**Joule temperature that reconciles retention with fast switching**

A filament cell must keep its state for a long time tr at the retention temperature Tr and must lose that state within a short time ts when it is switched. If one thermally activated ionic step governs both processes, and the electrical pulse acts through heat alone, these two times fix the temperature Ts that the pulse must produce:

1/Ts = 1/Tr − (k/E) ln(tr/ts).

Here E is the activation energy of the step, k is the Boltzmann constant, ln is the natural logarithm and all temperatures are absolute. The derivation below states the premises, shows when a solution exists, and connects Ts to the voltage on a model filament.

**Premises**

1. The cell is in its on state, with a conducting filament through the oxide. The on state ends when one oxygen ion makes one step sideways into the filament at its mid-plane. Switching means the transition from on to off. The reverse step does not occur within the times considered.

2. At temperature T the step has the rate

Γ(T) = ν exp(−E/kT).

The attempt frequency ν and the energy E are positive constants, the same in retention and in switching. When T changes with time, the rate at each instant is Γ at the temperature of that instant.

3. The step is perpendicular to the electric field. The field does no work on the ion between its initial site and the saddle point, and the voltage changes neither ν nor E. It acts through the temperature alone.

4. During retention there is no current and the temperature is Tr. During switching the temperature at the site of the step is Ts for the duration ts. The times satisfy tr > ts > 0.

**From the step rate to a time**

Let S(t) be the probability that the on state has survived until time t, with S(0) = 1. In a short interval dt a surviving state is lost with probability Γ dt, so

dS/dt = −Γ(T(t)) S.

Separating the variables and integrating gives

S(t) = exp(−D), D = ∫₀ᵗ Γ(T(t′)) dt′.

The dimensionless quantity D is called the dose here. The fraction of identical cells that have changed state is f = 1 − exp(−D). A chosen fraction f is therefore reached at the dose

q = −ln(1 − f).

At constant temperature D = Γt, and the time needed to reach q is

t = q/Γ(T) = (q/ν) exp(E/kT).

The mean lifetime at constant temperature is ∫₀^∞ S dt = 1/Γ. It corresponds to q = 1, that is, to f = 1 − 1/e.

**Elimination of the attempt frequency**

Let retention and switching be judged by the same criterion q. Then

tr = (q/ν) exp(E/kTr),
ts = (q/ν) exp(E/kTs).

Division removes both q and ν:

tr/ts = exp[(E/k)(1/Tr − 1/Ts)].

Taking the logarithm and writing Λ = ln(tr/ts) gives

Λ = (E/k)(1/Tr − 1/Ts).

Solving for the reciprocal switching temperature yields

1/Ts = 1/Tr − (k/E) Λ.

Since tr > ts, Λ is positive and Ts lies above Tr, provided that the right-hand side is positive. Multiplying by Tr and inverting gives the equivalent form

Ts = Tr / (1 − kTrΛ/E).

**When a switching temperature exists**

A finite positive Ts requires

E > kTr Λ.

The rate law explains this condition. For every finite temperature Γ(T) is below ν, and it approaches ν as T grows without bound. Switching needs the rate q/ts, so a solution requires q/ts < ν. The retention datum fixes the attempt frequency as

ν = (q/tr) exp(E/kTr).

Inserting this value into q/ts < ν gives tr/ts < exp(E/kTr), which is the stated condition. An energy at or below kTrΛ cannot meet both times by heating.

If ν is known instead of E, the retention equation gives E = kTr ln(νtr/q). The switching equation gives E = kTs ln(νts/q). Equating the two expressions yields

Ts/Tr = ln(νtr/q) / ln(νts/q), with νts > q.

This is the same result with E replaced by the attempt frequency.

**Different criteria for retention and switching**

Retention may allow the loss of a small fraction fr, while switching may demand that a large fraction fs change state. Let qr = −ln(1 − fr) and qs = −ln(1 − fs). The two conditions are then

tr Γ(Tr) = qr, ts Γ(Ts) = qs.

Dividing the second by the first and taking the logarithm gives

1/Ts = 1/Tr − (k/E) ln[(tr qs)/(ts qr)].

For qs > qr the logarithm is larger than Λ, and at the same E the required temperature is higher. The condition for a solution becomes E > kTr ln[(tr qs)/(ts qr)]. The formula with ln(tr/ts) therefore presupposes equal criteria, for example two mean lifetimes.

**Ts is the lowest possible peak temperature**

The pulse need not be rectangular. Suppose that the temperature varies during a pulse of total length ts and never exceeds a peak value Tp. Since Γ increases with temperature,

D = ∫₀^ts Γ(T(t)) dt ≤ ts Γ(Tp).

Switching requires D ≥ q = ts Γ(Ts). Hence Γ(Tp) ≥ Γ(Ts), and so Tp ≥ Ts. A pulse of length ts must reach at least Ts, and a rectangular temperature pulse meets the requirement with this lowest peak.

**Sensitivity to energy and switching time**

Differentiating 1/Ts with respect to E at fixed Tr and Λ gives

−(1/Ts²) dTs/dE = kΛ/E².

The main result supplies kΛ/E = 1/Tr − 1/Ts. Therefore

dTs/dE = −(Ts/E)(Ts/Tr − 1).

A larger activation energy lowers the required temperature when the retention time is held fixed. The reason is that ν then grows with E according to the retention equation, and the rate rises more steeply with temperature.

Shortening ts by a factor of ten adds ln 10 to Λ and lowers 1/Ts by (k/E) ln 10. Equal factors in time are thus equal steps in reciprocal temperature. The corresponding steps in Ts grow as Ts rises.

**What a field contribution would change**

To see the role of premise 3, replace it for the moment by a step along the field. Let the field lower the switching barrier from E to E − w, with 0 ≤ w < E, and leave ν unchanged. Retention still takes place without a field. Let Ts(0) denote the temperature for heating alone. The same switching time requires

(E − w)/[kTs(w)] = E/[kTs(0)],

and hence

Ts(w) = Ts(0)(1 − w/E).

Switching at Tr itself, without any heating, requires Ts(w) = Tr. This gives

w = E[1 − Tr/Ts(0)] = kTr Λ.

The energy kTrΛ thus has two meanings. It is the lower bound on E for switching by heat, and it is the barrier reduction needed for switching without heat. Premise 3 applies again from here on.

**From temperature to voltage**

Consider a filament of length L and cross-section A between two electrodes held at the ambient temperature Ta. Its electrical conductivity σ, thermal conductivity κ and heat capacity per volume C are constants. Heat leaves through the two ends, with no loss through the side. A voltage V produces the uniform field V/L and the heat σ(V/L)² per volume and time. In the steady state

κ d²T/dx² + σV²/L² = 0, T(0) = T(L) = Ta.

Two integrations and the boundary conditions give

T(x) = Ta + [σV²/(2κL²)] x(L − x).

The product x(L − x) is largest at x = L/2, where it equals L²/4. The temperature rise at the mid-plane, the site of the ionic step, is

θ = σV²/(8κ).

Setting θ = Ts − Ta gives the switching voltage

V = √[8κ(Ts − Ta)/σ].

Length and cross-section cancel from V. They remain in the power P = σAV²/L, for which θ = RthP with the thermal resistance Rth = L/(8κA).

The heating time follows from the time-dependent heat equation. Let d(x,t) be the amount by which the temperature lies below its steady value after the voltage is switched on at t = 0. The source term cancels in the difference, leaving

C ∂d/∂t = κ ∂²d/∂x², d(0,t) = d(L,t) = 0.

Initially d equals the steady temperature rise 4θx(L − x)/L². Its sine series has the coefficients 32θ/(π³n³) for odd n and zero for even n. Each term decays as exp(−n²t/τ), where

τ = CL²/(π²κ).

At the mid-plane the terms alternate in sign and decrease in size. Their sum is therefore positive and smaller than the first term:

0 < d(L/2,t) < (32θ/π³) exp(−t/τ).

This bound shows how long the voltage must be applied before the temperature can be treated as constant.

**Numerical illustration: a model TiO₂ cell**

The cell must have a mean retention time of one day, tr = 86400 s, at Tr = 400 K. Its mean switching time is to be ts = 100 ns. The activation energy is assumed to be E = 1.4 eV. The results belong to this model cell and are not measured properties of TiO₂.

The logarithm of the time ratio is

Λ = ln(tr/ts) = 27.48.

The lower bound on the activation energy is kTrΛ = 0.947 eV. The assumed E exceeds it, so a switching temperature exists:

Ts = 1/[1/Tr − (k/E)Λ] = 1237 K.

The attempt frequency implied by the retention time is ν = 5.04 × 10¹² s⁻¹. At Ts this frequency gives back the required mean switching time.

For the voltage, the ambient temperature during switching is Ta = 300 K. The filament has the assumed values σ = 10⁵ A/(V m), κ = 5 W/(m K), C = 3 × 10⁶ J/(m³ K), L = 20 nm and A = 80 nm². The required temperature rise is 937 K. It needs V = 0.612 V across the filament and a power of 0.150 mW.

The same cell with three switching times gives:

ts = 1000 ns: Ts = 1053 K, V = 0.549 V
ts = 100 ns: Ts = 1237 K, V = 0.612 V
ts = 10 ns: Ts = 1500 K, V = 0.693 V

The thermal time constant is τ = 0.0243 ns. After a heating period of 10τ, which is less than a hundredth of the 100 ns switching time, the mid-plane lies below Ts by less than the bound (32θ/π³) exp(−10), which evaluates to 0.0439 K. The corresponding bound on the relative shortfall of the step rate is 0.0466 %. Counting ts from the end of this heating period therefore justifies the constant temperature of premise 4 to within that bound.

At ts = 100 ns, the derivative with respect to E gives a change in Ts of −18.5 K for an increase of 10 meV in the activation energy, to first order.

The required temperature falls steeply at low activation energy and more gently at high E, while the curves for different switching times draw closer together. Plotted is Ts against E for mean switching times of 10, 100 and 1000 ns, with the mean retention time fixed at one day at Tr = 400 K.

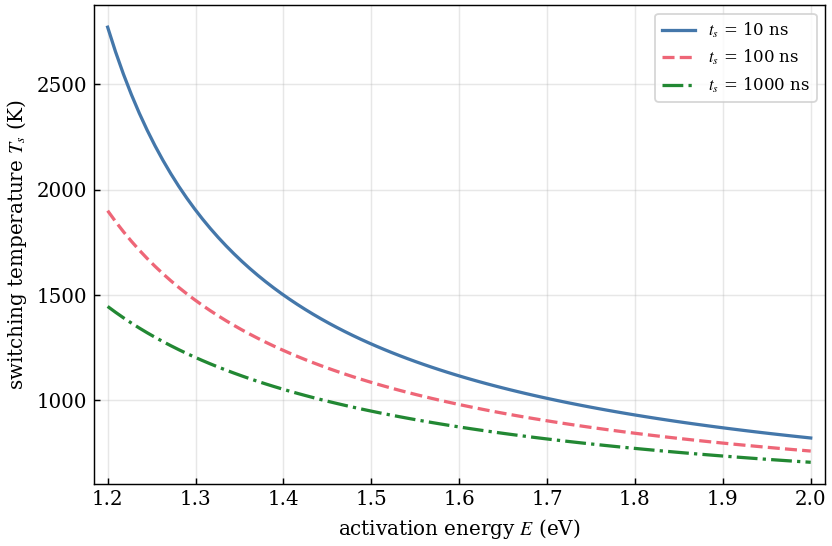

Finally, let the criteria differ: after one day at Tr a fraction 0.1 of the cells may have lost the on state, and after 100 ns at the switching temperature a fraction 0.9 must have changed. With the same E, the general formula gives Ts = 1617 K. The cell that switches in a mean time of 100 ns at 1237 K thus sets a lower thermal demand than one judged by these two fractions.